Pressures over a freely and congruently dissociating compound, and their inference from mass loss

1. Premises

A solid compound evaporates into vacuum by the reaction

AB(s) = A(g) + ½ B₂(g).

The atomic masses are m_A and m_B. The dimer has the mass m_B2 = 2m_B and the formula unit the mass m = m_A + m_B. The temperature is T, Boltzmann's constant is k and the gas constant is R. The results hold under four premises.

(a) The vapour species are A and B₂, and both are ideal gases. The surface is flat, has a uniform temperature and is in internal equilibrium with the compound. The symbols p_A and p_B2 denote the partial pressures of the vapour that would be in equilibrium with the surface in its actual state. They obey the law of mass action,

K = (p_A/p°)(p_B2/p°)^(1/2),   (1)

where the standard pressure is p° = 10⁵ Pa and the dimensionless constant K is a function of temperature.

(b) The evaporation is free, with unit evaporation coefficients. Every molecule that strikes the surface from the equilibrium vapour would condense, the surface emits at the same rate when that vapour is removed, and no emitted molecule returns.

(c) The evaporation is steady and congruent: A atoms and B atoms leave in equal numbers, and no second condensed phase forms.

(d) The standard reaction enthalpy ΔH and entropy ΔS, per mole of AB, are constant over the temperature range considered, so that ln K = ΔS/R − ΔH/(RT).

2. Statement

The two pressures are

p_A = 2^(1/3) p° K^(2/3) (m_A/m_B2)^(1/6),
p_B2 = (p_A/2)(m_B2/m_A)^(1/2).   (2)

The mass lost per unit area and time is

Γ = 2^(1/3) m p° K^(2/3)/(2πμkT)^(1/2), with μ = m_A^(2/3) m_B2^(1/3).   (3)

One reading of Γ at a known temperature therefore determines the equilibrium constant,

K = 2^(−1/2) [Γ (2πμkT)^(1/2)/(m p°)]^(3/2),   (4)

and with it both pressures. Readings at two or more different temperatures determine ΔH and ΔS.

Let the recorded rate be too high by the small fraction ε and the recorded temperature too high by the small amount θ. To first order, the value of ln K from (4) then exceeds the true ln K at the recorded temperature by

r = (3/2)ε − cθ/T, with c = ΔH/(RT) − 3/4.   (5)

3. The inverse problem

Take A = Ga and B = As, with m_A = 69.723 amu and m_B = 74.922 amu, so that μ = 89.98 amu. GaAs is modelled as a compound that obeys premises (a) to (d), with As₂ as its arsenic species. The following mass-loss rates are made for the exercise and rounded as data are. Everything inferred from them belongs to this model and is no measured property of GaAs.

Run    T (K)    Γ (kg m⁻² s⁻¹)
1    810    5.83 × 10⁻¹⁰
2    830    1.58 × 10⁻⁹
3    850    4.54 × 10⁻⁹
4    870    1.12 × 10⁻⁸
5    890    2.89 × 10⁻⁸

Each rate has the relative standard deviation σ_ε = 0.02, rounding included, and each temperature has the standard deviation σ_T = 0.5 K. These errors have zero mean and are mutually independent. Required are ΔH, ΔS, and the values of K and of both pressures at T₀ = 850 K, with their uncertainties.

The solution, with one standard deviation after each ± sign, is

ΔH = 444.4 ± 4.5 kJ/mol,
ΔS = 212.2 ± 5.3 J/(mol K),
ln K(T₀) = -37.348 ± 0.021, that is K(T₀) = 6.02 × 10⁻¹⁷,
p_Ga(T₀) = 1.70 × 10⁻⁶ Pa,
p_As2(T₀) = 1.25 × 10⁻⁶ Pa.

Both pressures have the relative standard deviation 1.4 %. Section 4 proves (2) to (4), section 5 obtains the estimates, and section 6 proves (5) and obtains the uncertainties.

4. Proof of the pressure formulas

An ideal gas of molecular mass m_j at pressure p_j has the number density p_j/(kT). By Maxwell's law the velocity component v towards a wall has the distribution (m_j/2πkT)^(1/2) exp(−m_j v²/2kT). Multiplying the density by v and by this distribution, and integrating from 0 to ∞, gives the Hertz–Knudsen flux

J_j = p_j/(2πm_j kT)^(1/2).   (6)

In equilibrium the emitted flux equals the condensing flux. By premise (b), equation (6) is therefore also the flux emitted into vacuum.

Each dimer removes two B atoms, so premise (c) reads J_A = 2J_B2. With (6) this becomes

p_A/m_A^(1/2) = 2p_B2/m_B2^(1/2),

which is the second line of (2). Substitution in (1) gives

K = 2^(−1/2) (p_A/p°)^(3/2) (m_B2/m_A)^(1/4).

The right side rises strictly from zero to infinity with p_A, so there is one positive solution. Raising the equation to the power 2/3 gives the first line of (2).

The pressure ratio is fixed by the masses: p_As2/p_Ga = 0.733. It follows from congruence at any value of K, and the data of section 3 do not enter it.

One formula unit is lost for every A atom emitted, so Γ = mJ_A. Inserting (2) in (6) produces the mass factor

m_A^(1/6) m_B2^(−1/6) m_A^(−1/2) = m_A^(−1/3) m_B2^(−1/6) = μ^(−1/2),

which proves (3). Solving (3) for K gives (4).

By (3) and premise (d), Γ is proportional to T^(−1/2) exp(−2ΔH/3RT). The Arrhenius energy of the mass loss is thus

E = RT² d(ln Γ)/dT = (2/3)ΔH − RT/2.   (7)

5. Inference of the parameters

Define

y = ln K,   x = 1 − T₀/T,   η = ΔH/(RT₀),   y₀ = ln K(T₀).

Premise (d) becomes the straight line y = y₀ + ηx, and the thermodynamic parameters are

ΔH = RT₀η,   ΔS = R(y₀ + η).   (8)

Run i supplies x_i from its temperature and y_i from (4). Choose the estimates y₀′ and η′ that minimise the unweighted sum Σ(y_i − y₀′ − η′x_i)² over the N = 5 runs. Let x_m be the mean of the x_i and let Q = Σ(x_i − x_m)². Setting both derivatives of the sum to zero gives

η′ = Σ a_i y_i, with a_i = (x_i − x_m)/Q,
y₀′ = Σ b_i y_i, with b_i = 1/N − x_m a_i.   (9)

For the data, x_m = −0.00111 and Q = 0.00556, and the terms are as follows.

Run    x_i    y_i    a_i    b_i
1    -0.04938    -40.426    -8.680    0.1904
2    -0.02410    -38.913    -4.133    0.1954
3    0    -37.312    0.199    0.2002
4    0.02299    -35.940    4.333    0.2048
5    0.04494    -34.501    8.281    0.2092

The sums, taken before rounding, are η′ = 62.87 and y₀′ = -37.348. Equation (8) turns them into the stated ΔH and ΔS, and (2) with K = exp y₀′ gives the stated pressures. At T₀ the fitted model emits 1.84 × 10¹⁶ Ga atoms per square metre and second and loses mass at 4.43 × 10⁻⁹ kg m⁻² s⁻¹. Its Arrhenius energy from (7) is 293 kJ/mol, which is less than two thirds of ΔH.

How closely does the fit reproduce the pressures inferred from the single runs? The plot shows p_Ga and p_As2 from (2) against temperature, as curves for the fitted ΔH and ΔS and as points for the K that (4) gives in each run. Between 810 K and 890 K both curves rise by a factor of 52 at the fixed ratio p_As2/p_Ga = 0.733, and the largest departure of a point from its curve is about 3 %.

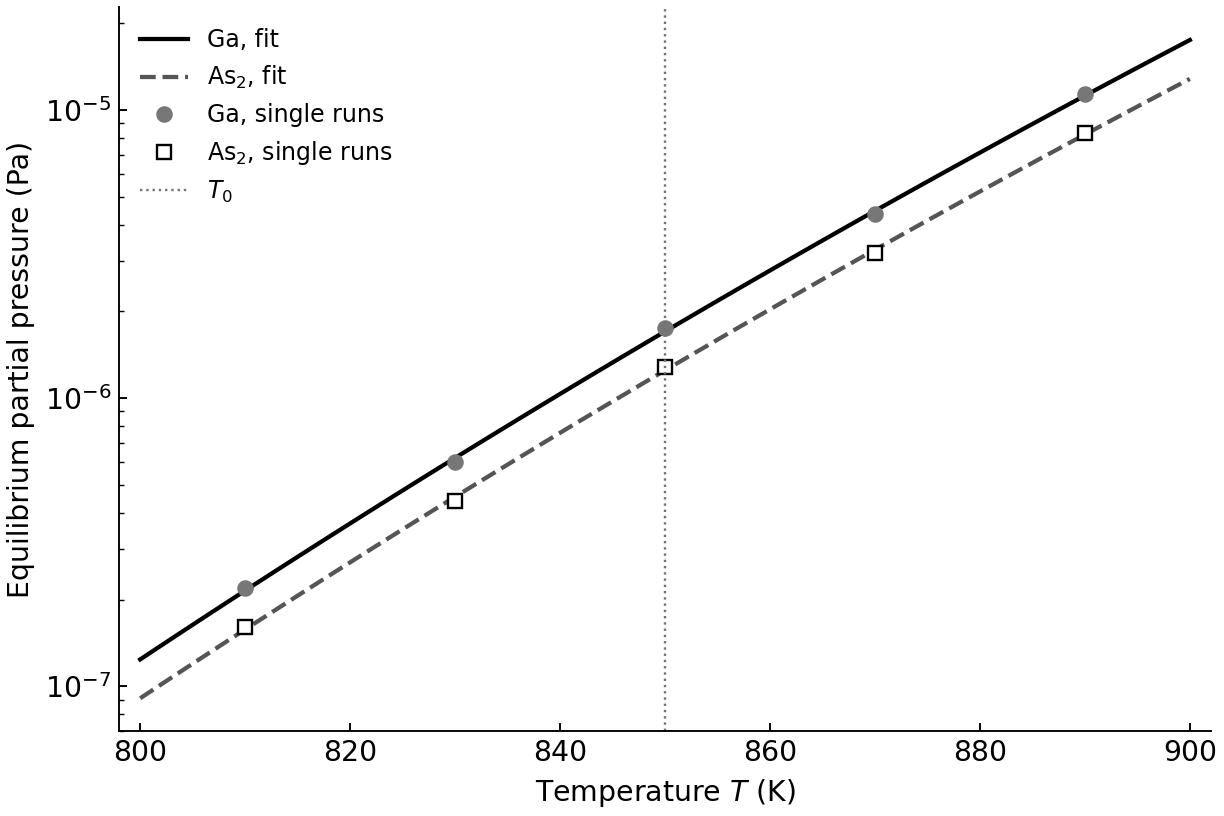

6. Propagation of random errors

With the true parameters y₀ and η and the recorded data, form

r_i = y_i − y₀ − ηx_i.

This quantity vanishes for data without error. By (4),

y = (3/2) ln Γ + (3/4) ln T + constant,

and by definition dx/dT = T₀/T². Hence

∂r/∂(ln Γ) = 3/2,   ∂r/∂T = 3/(4T) − ηT₀/T² = −c/T,

which proves (5). Since the errors are independent, the variance of r_i is

σ_i² = (9/4)σ_ε² + (c_i σ_T/T_i)²,   (10)

where c_i is evaluated with the fitted ΔH. The rate contributes 0.0300 to σ_i in every run. The next table gives the temperature contribution, the total, and the residual y_i − y₀′ − η′x_i of the fit.

Run    c_i σ_T/T_i    σ_i    Residual
1    0.0403    0.0502    0.027
2    0.0383    0.0487    -0.049
3    0.0365    0.0473    0.037
4    0.0349    0.0460    -0.037
5    0.0333    0.0448    0.022

In every run the temperature contributes more than the rate, and the residual is smaller in size than 2σ_i.

The weights in (9) satisfy

Σa_i = 0,   Σa_i x_i = 1,   Σb_i = 1,   Σb_i x_i = 0.

Inserting y_i = y₀ + ηx_i + r_i in (9) therefore gives the errors of the estimates,

δη = η′ − η = Σ a_i r_i,   δy₀ = y₀′ − y₀ = Σ b_i r_i.   (11)

The r_i are of first order in the data errors, so the errors of the weights affect (11) in second order. To first order, (8) and (11) give

var(y₀′) = Σ b_i² σ_i²,
var(ΔH) = (RT₀)² Σ a_i² σ_i²,
var(ΔS) = R² Σ (a_i + b_i)² σ_i²,
cov(ΔH, ΔS) = R²T₀ Σ a_i(a_i + b_i) σ_i².   (12)

The square roots of the three variances are the uncertainties of section 3. By (2), both pressures at T₀ have the same relative error, (2/3)δy₀.

The covariance gives ΔH and ΔS the correlation coefficient 0.9995. Their errors largely cancel in y₀ = ΔS/R − ΔH/(RT₀). Omitting the covariance would assign to y₀′ a standard deviation of 0.90 in place of 0.021, which is more than ten times too large.

7. Errors common to all runs

Scale of the rate. Suppose that a wrong area multiplies every Γ by the same factor g. By (4), every y_i rises by (3/2) ln g. Since Σa_i = 0 and Σb_i = 1, the inferred ΔH is unchanged, ΔS rises by (3/2)R ln g, and both pressures are multiplied by g. An assumed g = 1.05 raises ΔS by 0.61 J/(mol K). The residuals are unchanged, so the fit cannot reveal this error.

Offset of the thermometer. Suppose that every temperature is recorded too high by the same θ. With 1/T = (1 − x)/T₀ and c = η(1 − x) − 3/4, equation (5) becomes

r = −(θ/T₀)[(η − 3/4) − (2η − 3/4)x + ηx²].

Equation (11) and the four sum rules of the weights then give

δy₀ = −(θ/T₀)[η − 3/4 + η Σ b_i x_i²],
δη = (θ/T₀)[2η − 3/4 − η Σ a_i x_i²].   (13)

For an assumed offset θ = 3 K, the inferred ΔH rises by 3.1 kJ/mol, which is less than its random standard deviation. The inferred ln K(T₀) falls by 0.220, more than five times its random standard deviation, and the logarithm of each pressure at T₀ falls by 0.146. The constant and linear terms of r are absorbed by the fitted line. The quadratic term, which can reach the residuals, is at most 5.4 × 10⁻⁴ in size, less than a tenth of any σ_i. Small residuals therefore do not exclude such an offset.

The equilibrium pressure inferred for the surface at its actual temperature in a run is less sensitive to the thermometer. From (6) and Γ = mJ_A,

p_A = (Γ/m)(2πm_A kT)^(1/2),

with the relative error ε + θ/(2T). The true equilibrium pressure at the recorded temperature exceeds that at the actual temperature by the fraction 2ΔHθ/(3RT²), according to (2) and premise (d). Subtracting this fraction from ε + θ/(2T) gives (2/3)r, in agreement with (5). The term in ΔH thus arises from assigning the pressure to the wrong temperature.

8. What the mass loss leaves undetermined

Relax premise (b) by multiplying the fluxes (6) by evaporation coefficients α_A and α_B2. Relax premise (a) by letting a fraction f of the B atoms leave in another species made of B atoms only, such as As₄. Congruence still gives Γ = mJ_A, and now

α_A p_A = J_A (2πm_A kT)^(1/2),
α_B2 p_B2 = ½(1 − f) J_A (2πm_B2 kT)^(1/2).

Inserting these pressures in (1) and comparing with (4) shows that (4) returns the apparent constant

K_app = K α_A [α_B2/(1 − f)]^(1/2).   (14)

All combinations of K, α_A, α_B2 and f with the same K_app give the same mass loss, so rates of mass loss cannot separate them. If f = 0 and neither coefficient exceeds 1, K_app is a lower bound on K.

If the coefficients and f are independent of temperature, (14) adds a constant to every y_i. The inferred ΔH is then unaffected, and the inferred entropy is displaced by

ΔS_app − ΔS = R[ln α_A + ½ ln α_B2 − ½ ln(1 − f)].

Assumed coefficients α_A = 0.8 and α_B2 = 0.3 lower the inferred entropy by 6.9 J/(mol K), which exceeds its random standard deviation. An assumed fraction f = 0.1 raises it by 0.44 J/(mol K), which is less than that standard deviation.